**Symmetric double-gate film: limits and scaling of the gate equation**

**Premises and conventions**

An undoped film of thickness t_s lies between two identical gates, each behind an insulator of thickness t_i. Permittivities ε_s and ε_i are absolute and uniform. The potential ψ varies across the thickness only, the film is in equilibrium, holes are omitted, and electrons obey n = n_i exp(ψ/V_T), with V_T = kT/q and q > 0. The insulators and interfaces carry no charge or dipoles. The offset is V_0 = (Φ_G − Φ_in)/q, where Φ_G is the gate work function and Φ_in the energy from the film's intrinsic level to vacuum.

Let Δ = V_G − V_0, C_i = ε_i/t_i, and let Q be the magnitude of the electron charge per sidewall area, summed over the whole thickness. Further,

λ = √[2ε_s V_T/(q n_i)], r = ε_s/(C_i t_s), v = Δ/(2V_T) − ln(2λ/t_s).

**Results**

The gate equation, with one root 0 < b < π/2 for every real Δ, is

(1) v = ln b − ln cos b + 2r b tan b.

The charge is

(2) Q = (8ε_s V_T/t_s) p, p = b tan b.

For p → 0 the film is nearly equipotential:

(3) Δ = V_T ln[Q/(q n_i t_s)] + Q/(2C_i) + Q t_s/(12ε_s) + V_T O(p²).

For p → ∞ the two surfaces decouple:

(4) Δ = 2V_T ln(Q/Q_s) + Q/(2C_i) + π²V_T/(4p²) + V_T O(p⁻³), Q_s = √(8ε_s V_T q n_i).

The total gate capacitance per sidewall area is

(5) dQ/dV_G = 2C_i · 2rG/(1 + 2rG), G = p + b²/(1 + p).

**Dimensional analysis**

The seven quantities Q, Δ, V_T, ε_s, C_i, t_s and q n_i contain three independent dimensions: charge, length and voltage. Four groups result: p, Δ/V_T, r and λ/t_s. Equation (1) merges the second and fourth into v, so p depends on v and r alone. Multiplying n_i by c has the same effect on Q as adding V_T ln c to Δ.

**Limits of each parameter**

The other parameters stay fixed in each limit. Define

Q_v = q n_i t_s exp(Δ/V_T), B = 1/(2C_i) + t_s/(12ε_s), Q_e = Q_s exp[Δ/(2V_T)].

W is the principal Lambert function, W(z) exp W(z) = z for z > 0.

• Gate voltage. For Δ → −∞, Q = Q_v[1 − BQ_v/V_T + …]. For Δ → ∞, Q = 2C_i[Δ − 2V_T ln(2C_iΔ/Q_s)] + o(1), with o(1) measured in charge per area.

• Intrinsic density. For n_i → 0 the first gate-voltage formula holds. For n_i → ∞ the second holds after Δ is replaced by Δ + V_T ln(n_i/n_r) and Q_s is evaluated at a fixed reference density n_r.

• Film thickness. For t_s → 0, Q = Q_v[1 − Q_v/(2C_iV_T) + …]. For t_s → ∞, Q = Q_∞{1 − π²/[8p_∞²(1 + 2rp_∞)] + …}. Here Q_∞ solves (4) without its last two terms, and p_∞ = Q_∞t_s/(8ε_sV_T). The correction falls as 1/t_s², because rp_∞ does not depend on t_s.

• Insulator thickness. For t_i → 0, Q = Q_a[1 − 2rG_a + …], where subscript a marks the solution of (1) with r = 0. For t_i → ∞, Q = Q_w{1 − Q_wt_s/[12ε_sV_T(1 + w)] + …}, with w = W[Q_v/(2C_iV_T)] and Q_w = 2C_iV_T w.

• Film permittivity. For ε_s → ∞ the formula with Q_w holds again. For ε_s → 0, Q = Q_e[1 − Q_e/(4C_iV_T) + …].

• Thermal voltage, with n_i held fixed. For V_T → 0 and Δ > 0, Q = 2C_i[Δ − 2V_T ln(2C_iΔ/Q_s)] + o(V_T), the remainder having the fixed factor C_i. For V_T → ∞, Q = q n_i t_s[1 + (Δ − B q n_i t_s)/V_T + …].

**Crossovers**

The leading laws (3) and (4), each without its last explicit correction and remainder, intersect at p = 1, or Q = 8ε_sV_T/t_s, for every C_i. This separates the equipotential film from the two-surface film.

Film and insulator take equal increments of gate voltage when 2rG = 1; then dQ/dV_G = C_i. The root p_h is unique and has the limits

p_h = 1/(2r) − π²r/2 + … for r → 0,
p_h = [1/(4r)][1 + 1/(6r) + …] for r → ∞.

For r ≪ 1 there are thus three regimes: p ≪ 1, with Q ∝ exp(Δ/V_T); 1 ≪ p ≪ 1/(2r), with Q ∝ exp[Δ/(2V_T)]; and p ≫ 1/(2r), with dQ/dV_G → 2C_i. For r ≫ 1 the insulator takes over at p ≈ 1/(4r), before the surfaces decouple.

**Numbers for a silicon fin**

Take a tall Si fin with t_s = 8 nm, HfO2 on both sidewalls with an equivalent oxide thickness (EOT) of 0.9 nm, and T = 300 K. The film is assigned the compiled bulk static relative permittivity 11.7 (Ioffe Institute, 300 K). EOT is defined by C_i = κ_ref ε_0/EOT, with an assumed reference permittivity κ_ref = 3.9. The assumed intrinsic density is n_i = 10¹⁰ cm⁻³. The numbers below belong to this model.

They give V_T = 25.9 mV, λ = 57.8 µm and r = 0.338.

The crossover p = 1 lies at Δ = 0.544 V and Q/q = 1.67 × 10¹² cm⁻². Equal voltage increments occur at p_h = 1.10, Δ = 0.552 V.

In the table, "film law" is (3) without its remainder; "surface law" is (4) without its last two terms. The last three columns are Q/q in cm⁻².

Δ (V) | p | equation (1) | film law | surface law
0.3 | 5.24 × 10⁻⁴ | 8.76 × 10⁸ | 8.76 × 10⁸ | 3.77 × 10¹⁰
0.5 | 0.474 | 7.93 × 10¹¹ | 7.82 × 10¹¹ | 1.15 × 10¹²
0.7 | 3.81 | 6.37 × 10¹² | 5.57 × 10¹² | 6.46 × 10¹²
1.0 | 10.9 | 1.82 × 10¹³ | 1.44 × 10¹³ | 1.83 × 10¹³

The film law agrees with (1) within 1 % in the first row, and the surface law does so in the last.

As Δ rises, the film law falls further and further below equation (1), while the surface law approaches it from above. Plotted is the charge from each law divided by that from (1), with t_s = 8 nm, EOT = 0.9 nm, T = 300 K and n_i = 10¹⁰ cm⁻³ held fixed. The vertical line marks the crossover p = 1 at Δ = 0.544 V, where the film law is still the closer of the two.

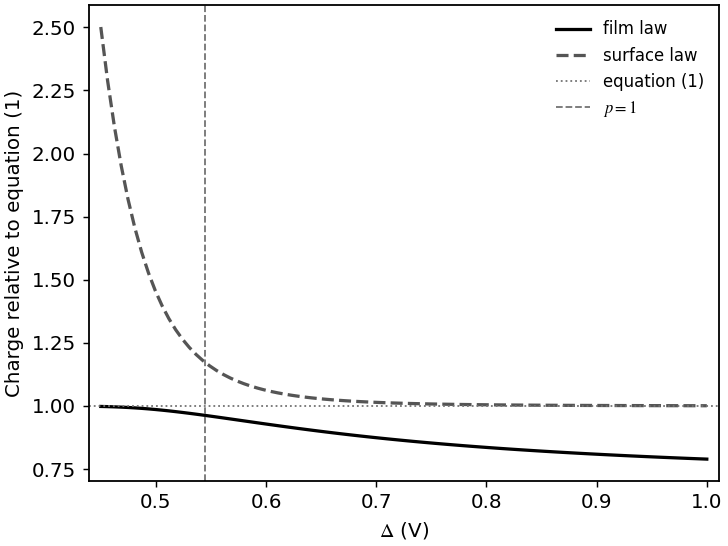

At Δ = 0.7 V, varying t_s alone puts p = 1 at t_s = 2.24 nm. Varying EOT alone puts dQ/dV_G = C_i at EOT = 0.0685 nm.

**Proofs**

*Gate equation.* Put x = 0 at midfilm. Poisson's equation is ψ″ = (q n_i/ε_s) exp(ψ/V_T), with ψ′(0) = 0 by symmetry. Its solution is

ψ = 2V_T ln(2bλ/t_s) − 2V_T ln cos(2bx/t_s).

Indeed, both sides of Poisson's equation equal 2V_T(2b/t_s)² / cos²(2bx/t_s). The midfilm potential fixes b > 0, and finiteness up to the surfaces requires b < π/2. At x = t_s/2,

ψ_s = 2V_T[ln(2λ/t_s) + ln b − ln cos b], ψ′ = (4V_T/t_s) b tan b.

Gauss's law over both halves gives Q = 2ε_sψ′, which is (2). Each insulator drops Δ − ψ_s = Q/(2C_i) = 4V_T r p. Division by 2V_T gives (1). Its right side increases from −∞ to ∞ on 0 < b < π/2, so the root is unique.

*Two expansions.* Since 1/cos²b = 1 + tan²b,

ln b − ln cos b = ½ ln(p² + b²).

For small p, b² = p − p²/3 + O(p³), so ln(p² + b²) = ln p + 2p/3 + O(p²). For large p, b² = π²/4 + O(1/p), so ln(p² + b²) = 2 ln p + π²/(4p²) + O(p⁻³). Insert these into (1), multiply by 2V_T and use (2) to obtain (3) and (4).

*Parameter limits.* Without its remainder, (3) has the form V_T ln(Q/Q_v) + BQ = 0; expansion in BQ_v/V_T gives the weak-charge limits. Keeping Q/(2C_i) in full and linearising in Q t_s/(12ε_s) gives the Lambert form. Linearising (4) about Q_∞ gives the thick-film correction. Where Q → 2C_iΔ, inserting this value into the logarithm gives the stated logarithmic correction. For r → 0, dp/d[½ ln(p² + b²)] = G gives δp = −2r p_aG_a.

*Capacitance and crossover.* Differentiation with respect to b gives

dp/db = (p + p² + b²)/b, d(ln b − ln cos b)/db = (1 + p)/b.

Their ratio is G, and (1) then yields dp/dv = G/(1 + 2rG), hence (5). Also

dG/dp = 1 + 2b(db/dp)/(1 + p) − b²/(1 + p)² > 0,

because db/dp > 0 and b² ≤ p give b²/(1 + p)² ≤ 1/4. G runs from 0 to ∞, so 2rG = 1 has one root. Its limits follow from G = p + π²/(4p) + … at large p and G = 2p − 4p²/3 + … at small p.